## Largest stable forward-Euler step for electrons in a GaAs channel

**Question.** I'm simulating electrons in a uniformly doped n-type GaAs channel in one dimension, with drift-diffusion coupled to Poisson's equation. My data are:

- donor density $N$ = 10¹⁷ cm⁻³, taken as fully ionised, and temperature $T$ = 300 K
- relative permittivity $\varepsilon_r$ = 12.87 (static, 300 K; compiled value, Rakita 2019)
- electron mobility $\mu$ = 5000 cm² V⁻¹ s⁻¹, an assumed, constant parameter
- uniform mesh spacing $h$ = 5, 20 or 100 nm

The mesh is a ring with an even number of cells, the mean field is zero, and the channel is neutral overall. There are no holes and no recombination, and I use Boltzmann statistics. Each step solves Poisson's equation with the present density, then advances the density by forward Euler.

I chose the diffusion limit $\Delta t=h^2/(2D)$. At $h$ = 20 nm a tiny disturbance grows into a sawtooth. What is the correct limit for each mesh, and at what spacing do diffusion and dielectric relaxation contribute equally to it?

---

**Answer.** Your limit leaves out dielectric relaxation, whose rate adds to the diffusion rate. The correct condition is

$$\Delta t\le\frac{2}{1/\tau_d+4D/h^2},\qquad \tau_d=\frac{\varepsilon}{q\mu N},\qquad \varepsilon=\varepsilon_r\varepsilon_0 ,$$

and the two rates are equal at $h=2L_D$, with $L_D$ the Debye length.

### Linearise the mesh equations

Take $q>0$, so an electron carries charge $-q$, and let $J$ be the conventional current density. Write $n_j=N+\delta_j$ with $|\delta_j|\ll N$. The field $E$ is then itself of first order, so the product $\delta E$ drops out. Between nodes $j$ and $j+1$,

$$J_{j+1/2}=q\mu N E_{j+1/2}+qD\,\frac{\delta_{j+1}-\delta_j}{h}.$$

Continuity and Gauss's law on cell $j$ read

$$\frac{d\delta_j}{dt}=\frac{J_{j+1/2}-J_{j-1/2}}{qh},\qquad \frac{E_{j+1/2}-E_{j-1/2}}{h}=-\frac{q\,\delta_j}{\varepsilon}.$$

Substituting the current and then Gauss's law eliminates the field:

$$\frac{d\delta_j}{dt}=-\frac{\delta_j}{\tau_d}+D\,\frac{\delta_{j+1}-2\delta_j+\delta_{j-1}}{h^2}.$$

### Find the fastest mode

Any disturbance on the ring is a sum of modes $\delta_j\propto e^{ikjh}$. For one mode the second difference gives $-4\sin^2(kh/2)\,\delta_j$, so a forward-Euler step multiplies its amplitude by

$$g(k)=1-\Delta t\left[\frac1{\tau_d}+\frac{4D}{h^2}\sin^2\frac{kh}{2}\right].$$

The bracket is positive, so $g<1$, and a mode doesn't grow provided $g\ge-1$. The bracket is largest at $kh=\pi$, the sawtooth $\delta_j\propto(-1)^j$, which fits on a ring with an even number of cells. Setting $g(\pi/h)\ge-1$ gives the condition above.

### Locate the crossover

The rates are equal when $1/\tau_d=4D/h^2$, or $h=2\sqrt{D\tau_d}$. For Boltzmann statistics Einstein's relation is $D=\mu k_BT/q$, so the mobility cancels:

$$\sqrt{D\tau_d}=\sqrt{\frac{\varepsilon k_BT}{q^2N}}=L_D .$$

The limit can therefore be written as

$$\Delta t_{\max}=\frac{2\tau_d}{1+(2L_D/h)^2}.$$

At $h=2L_D$ it equals $\tau_d$. It tends to $2\tau_d$ for $h\gg L_D$ and to $h^2/(2D)$ for $h\ll L_D$.

### Put in the numbers

- $k_BT/q$ = 25.9 mV, so $D$ = 129 cm² s⁻¹
- $\tau_d$ = 14.2 fs, so $1/\tau_d$ = 70.3 ps⁻¹
- $L_D$ = 13.6 nm, so the crossover is at $h=2L_D$ = 27.1 nm

| $h$ (nm) | $4D/h^2$ (ps⁻¹) | $\Delta t_{\max}$ (fs) |
|---|---|---|
| 5 | 2070 | 0.935 |
| 20 | 129 | 10.0 |
| 100 | 5.17 | 26.5 |

Diffusion supplies the larger rate on the first two meshes, and dielectric relaxation does on the third. The times and rates rest on the assumed mobility; the crossover spacing doesn't.

The limit on the time step $\Delta t$ is plotted against the mesh spacing $h$, with $N$ = 10¹⁷ cm⁻³, $T$ = 300 K, $\varepsilon_r$ = 12.87 and $\mu$ = 5000 cm² V⁻¹ s⁻¹ held fixed. On fine meshes the full limit follows the diffusion limit $h^2/(2D)$; around $h=2L_D$ it bends away and levels off towards $2\tau_d$, while the diffusion limit keeps rising.

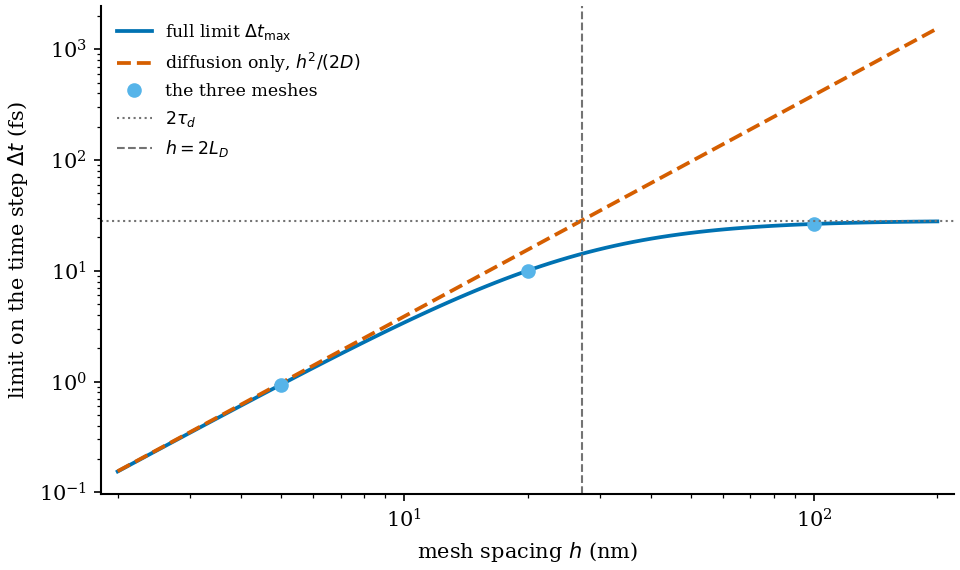

### Why your run blows up

Insert $\Delta t=h^2/(2D)$ into the sawtooth's factor. Diffusion alone contributes $-2$, and relaxation adds a further negative term:

$$g=1-2-\frac{h^2}{2D\tau_d}=-1-\frac{h^2}{2L_D^2}.$$

This lies below $-1$ for every $h>0$, so that step is unstable on all three meshes. At $h$ = 20 nm your step is 15.5 fs, against a limit of 10.0 fs. The sawtooth changes sign at each step and grows by a factor of 2.09. After ten steps it is 1600 times its initial size, provided it is still small compared with $N$. Choosing $\Delta t$ below the value in the table makes every mode decay.